Inverse-square law of field-effect passivation: corona-charged SiO₂ on n-type Si

Student: The claim is that positive charge Q per area on the oxide of n-type silicon lowers the effective surface recombination velocity to

S_eff = 2 ε kT S_p (N_D + Δn) / Q².

But positive charge pulls electrons towards the interface defects, and recombination consumes electrons. Why does the velocity go down?

Lecturer: Each recombination event consumes one electron and one hole. The charge that attracts electrons repels holes, and the rate will turn out to be set by the capture of holes. To get the factor and the power of Q, we need premises.

P1. The structure is planar. The interface is at x = 0, and x increases into the silicon. Q > 0 is the net charge per area outside the silicon bands: corona charge, charge inside the oxide and charge held in interface traps. The electric field above the corona charge is zero.

P2. The donors have uniform density N_D and are fully ionised. At a plane d beyond the space-charge layer the silicon is neutral and field-free. The equilibrium densities there are n₀ and p₀, with n₀ = N_D + p₀ and n₀p₀ = n_i². Illumination adds the same density Δn > 0 to both carriers, so n_d = n₀ + Δn and p_d = p₀ + Δn.

P3. Both carriers are nondegenerate and follow classical Boltzmann statistics at each point. Each quasi-Fermi level is flat between d and the interface.

P4. Between d and the interface, carriers recombine through interface traps alone. These have one energy level and density N_it per area, and each holds zero or one extra electron. The traps are in steady state, and their emission coefficients keep their equilibrium values under illumination.

P5. If U is the net recombination rate per area, then S_eff = U/Δn.

Here ε is the permittivity of silicon, k is Boltzmann's constant, T is the temperature and q > 0 is the elementary charge.

STEP 1. CARRIERS AT THE INTERFACE

Lecturer: Let ψ(x) be the potential relative to plane d, and let u = qψ/kT. A positive potential lowers the energy of an electron and raises that of a hole. With flat quasi-Fermi levels, Boltzmann statistics give

n = n_d e^u,  p = p_d e^(−u).  (1)

With the subscript s for values at the interface, multiplication gives

n_s p_s = n_d p_d.  (2)

Student: So the product of the densities does not respond to Q at all. If the rate depends on that product, where can Q enter?

Lecturer: Through the traps. The product gives the driving force, while the time needed to fill and empty a trap depends on the two densities separately.

STEP 2. THE TRAP RATE

Lecturer: Let v be the thermal speed, taken equal for both carriers, and let σ_n and σ_p be the capture cross-sections. Define

S_n = v σ_n N_it,  S_p = v σ_p N_it.  (3)

Let f be the fraction of traps that hold the electron. Electrons are captured by empty traps and emitted by filled ones. Holes are captured by filled traps and emitted by empty ones. The net capture rates per area are

U_n = S_n [(1 − f) n_s − f n₁],
U_p = S_p [f p_s − (1 − f) p₁].  (4)

The constants n₁ and p₁ describe emission.

Student: Are those two constants free?

Lecturer: Detailed balance ties them together. In equilibrium both net rates vanish, so n₁ = n_s(1 − f)/f and p₁ = p_s f/(1 − f). Their product is n_s p_s, which in equilibrium equals n_i². Hence n₁p₁ = n_i², and by P4 this relation is kept under illumination.

In steady state f is constant, so U_n = U_p = U. Solving this linear equation for f gives

f = (S_n n_s + S_p p₁) / [S_n (n_s + n₁) + S_p (p_s + p₁)].  (5)

Put (5) into U_p. The terms in p_s p₁ cancel, and S_n S_p (n_s p_s − n₁p₁) remains over the denominator of (5). Dividing numerator and denominator by S_n S_p leaves

U = (n_s p_s − n_i²) / [(n_s + n₁)/S_p + (p_s + p₁)/S_n].  (6)

STEP 3. THE DRIVING FORCE

Student: The numerator still contains surface densities. How do you divide by Δn without assuming weak or strong illumination?

Lecturer: Use (2) and expand:

n_s p_s − n_i² = (n₀ + Δn)(p₀ + Δn) − n₀p₀ = Δn (n₀ + p₀ + Δn).

One factor Δn comes out whatever its size. Since n₀ = N_D + p₀, equation (6) becomes

S_eff = (N_D + 2p₀ + Δn) / [(n_s + n₁)/S_p + (p_s + p₁)/S_n].  (7)

No approximation has been added to the premises so far.

STEP 4. HOLE CAPTURE AS THE BOTTLENECK

Lecturer: Now require that the term n_s/S_p dominate the denominator:

n_s/S_p ≫ n₁/S_p + (p_s + p₁)/S_n.  (8)

Also require p₀ ≪ N_D, which makes the bulk clearly n-type. Then

S_eff ≈ S_p (N_D + Δn)/n_s.  (9)

Student: The electron density is in the denominator, and yet you call hole capture the bottleneck?

Lecturer: Look at the occupation. Subtracting (5) from 1 gives

1 − f = (S_n n₁ + S_p p_s) / [S_n (n_s + n₁) + S_p (p_s + p₁)].

Under (8) this is small: the traps are nearly all filled and wait for holes. Under the same condition (6) reads U ≈ S_p (p_s − n_i²/n_s), which contains the hole coefficient S_p and no longer contains S_n. More electrons cannot fill traps that are already full. By (2), however, a larger n_s means a smaller p_s, and that lowers the rate.

STEP 5. FROM CHARGE TO SURFACE DENSITY

Student: Then I need n_s as a function of Q. If I double Q, I double the number of electrons attracted. Why isn't n_s simply doubled, which would give 1/Q?

Lecturer: Because the layer that holds them changes its thickness. Poisson's equation in the silicon is

ε ψ″ = −q (N_D + p − n).  (10)

Multiply by ψ′. The left side becomes the derivative of ε ψ′²/2. Integrate from deep in the silicon, where ψ = 0 and ψ′ = 0, to the interface. With the field E = −ψ′, with dψ = (kT/q) du and with the densities (1),

ε E_s²/2 = kT ∫₀^(u_s) (n_d e^u − p_d e^(−u) − N_D) du.

The integral is elementary:

ε E_s²/2 = kT [n_d (e^(u_s) − 1) + p_d (e^(−u_s) − 1) − N_D u_s].  (11)

Student: And the field at the interface? The oxide has its own permittivity and thickness. Shouldn't they appear?

Lecturer: Apply Gauss's law to a box that starts above the corona charge and ends just inside the silicon. The displacement is zero at the top and ε E_s at the bottom, and the enclosed charge per area is Q. Therefore

ε E_s = Q.  (12)

The oxide lies inside the box, so neither its permittivity nor its thickness enters. Substituting (12) into (11) gives

Q² = 2 ε kT [n_d (e^(u_s) − 1) + p_d (e^(−u_s) − 1) − N_D u_s].  (13)

Student: Q appears squared. How do I know that u_s is positive, and that there is one solution?

Lecturer: The sign comes from (12): E_s > 0 points into the silicon, so the potential falls from the interface inward and u_s > 0. For uniqueness, differentiate the bracket with respect to u_s and use N_D = n_d − p_d. The derivative is n_d (e^(u_s) − 1) + p_d (1 − e^(−u_s)), which is positive for u_s > 0. The bracket therefore rises steadily from zero, and each Q > 0 has one positive solution.

STEP 6. STRONG ACCUMULATION

Lecturer: Define the density

n_Q = Q²/(2 ε kT).  (14)

Since n_s = n_d e^(u_s) and p_s = p_d e^(−u_s), equation (13) can be rearranged to

n_s = n_Q + n_d + p_d − p_s + N_D u_s.  (15)

Strong accumulation means that n_Q is much larger than the sum of the other terms on the right. Then

n_s ≈ Q²/(2 ε kT).  (16)

This answers your question about doubling. Divide the sheet density Q/q by n_s to obtain an equivalent thickness of the electron layer:

ℓ = (Q/q)/n_s ≈ 2 ε kT/(qQ).  (17)

When Q doubles, the sheet density doubles and ℓ halves. The volume density at the interface therefore rises fourfold.

Student: Can I read (16) without the integral?

Lecturer: Yes, as a balance of pressures. Written as n_s kT = Q²/(2ε), it equates the ideal-gas pressure of the electrons at the interface with the electrostatic pressure ε E_s²/2.

STEP 7. THE RESULT

Lecturer: Insert (16) into (9):

S_eff ≈ 2 ε kT S_p (N_D + Δn)/Q²,  S_p = v σ_p N_it.  (18)

The product ε kT (N_D + Δn) has the dimension of a squared charge per area, so the factor multiplying S_p is a pure number and S_eff is a velocity.

Student: You say it is linear in defect density. But the traps can be charged, and you put their charge into Q. If I double N_it, don't I also change Q?

Lecturer: You may, so the statement needs its conditions. At fixed net Q, T, N_D, Δn, v and σ_p, S_eff is proportional to N_it. If the corona charge is held fixed instead, any change in trapped charge must first be added to Q. The inverse-square law likewise compares different Q at the same Δn.

Student: Why should Δn appear at all? I would expect a recombination velocity to be a property of the surface.

Lecturer: As long as the illuminated surface stays in strong accumulation, n_s is given by (16), which does not contain Δn. The surface hole density is then p_s = n_d p_d/n_s, and both factors in its numerator grow with Δn. Under the conditions of (18), the velocity is constant for Δn ≪ N_D. For Δn ≫ N_D, under the same conditions, it is proportional to Δn, and U is proportional to Δn².

Student: You dropped several terms. Could their omission make the passivation look better than it is?

Lecturer: Check the signs. In (15) the extra terms sum to n_d + p_d(1 − e^(−u_s)) + N_D u_s, which is positive for u_s > 0. Hence n_s > n_Q. The terms dropped from the denominator of (7) are positive too. It follows from (7) that

S_eff < [S_p (N_D + Δn)/n_Q] · [1 + 2p₀/(N_D + Δn)].  (19)

The first bracket is the right side of (18). Within P1 to P5, the simple formula can therefore underestimate S_eff by no more than the relative amount 2p₀/(N_D + Δn).

NUMERICAL ILLUSTRATION

Student: Then put numbers in for corona-charged SiO₂ on n-type Si.

Lecturer: Take T = 300 K, N_D = 10¹⁵ cm⁻³, Δn = 5 × 10¹⁴ cm⁻³ and a net charge Q/q = 5 × 10¹¹ cm⁻². The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute).

The traps belong to a model. I assume N_it = 10¹⁰ cm⁻², v = 10⁷ cm/s, σ_p = 10⁻¹⁵ cm² and σ_n = 10⁻¹⁴ cm². I also assume an intrinsic density n_i = 10¹⁰ cm⁻³, a trap level with n₁ = p₁ = n_i, and an effective conduction-band density of states N_C = 3 × 10¹⁹ cm⁻³.

First, the hole coefficient and the charge are

S_p = v σ_p N_it = 100 cm/s,
Q = 8.01 × 10⁻⁸ C/cm².

Equation (14) gives n_Q = 7.48 × 10¹⁷ cm⁻³, and (17) gives ℓ = 6.69 nm. The result (18) is then

S_eff = S_p (N_D + Δn)/n_Q = 0.201 cm/s.

Student: Do these numbers satisfy your conditions, or did you just insert them?

Lecturer: Solve (13) without approximation. The root is u_s = 6.22, a surface potential of 0.161 V, and n_s = 7.56 × 10¹⁷ cm⁻³. Three checks follow.

Strong accumulation: the terms added to n_Q in (15) amount to 1.1 % of n_Q.

Hole-capture limit: the right side of (8) divided by its left side is 1.5 × 10⁻⁷.

Nondegeneracy: at an energy w kT above the band edge, let the Boltzmann occupation be e^(η−w), with e^η = n_s/N_C. Divided by the Fermi–Dirac occupation at the same η, it is 1 + e^(η−w). The relative excess is therefore at most n_s/N_C, here 2.5 %.

With the root u_s, the full expression (7) gives S_eff = 0.198 cm/s. This lies below the value from (18), as (19) requires when p₀ is this small compared with N_D.

Student: And what has the charge gained over no band bending?

Lecturer: Set u_s = 0 in (7), with the same traps and the same Δn. That gives 96.8 cm/s, larger than the charged value by a factor of 488.

Student: One last test. If I double the net charge, do I get a quarter?

Lecturer: Solving (13) again at 2Q and using (7) gives 0.0500 cm/s, which is 0.252 of the previous full value. The inverse-square law predicts 1/4. These velocities are the model's, since they rest on the assumed trap parameters.

S_eff is plotted against the net charge Q/q, once from (7) with the root of (13) and once from (18), with T = 300 K, N_D = 10¹⁵ cm⁻³, Δn = 5 × 10¹⁴ cm⁻³ and the trap parameters held fixed. At large charge the two curves merge and fall as 1/Q². Towards small charge the full velocity levels off near its value without band bending, while the simple formula keeps rising and overestimates it.

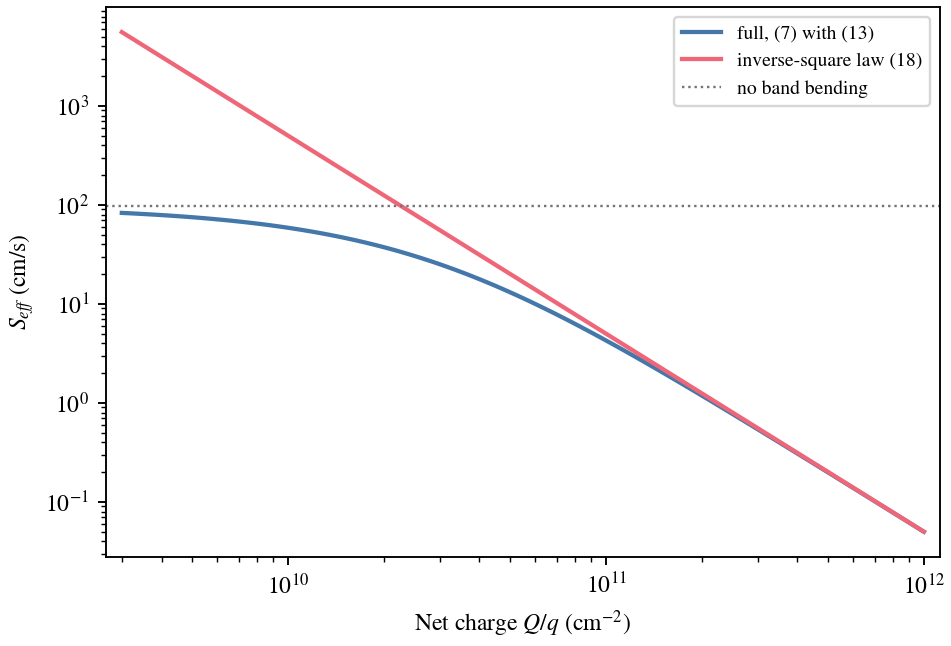

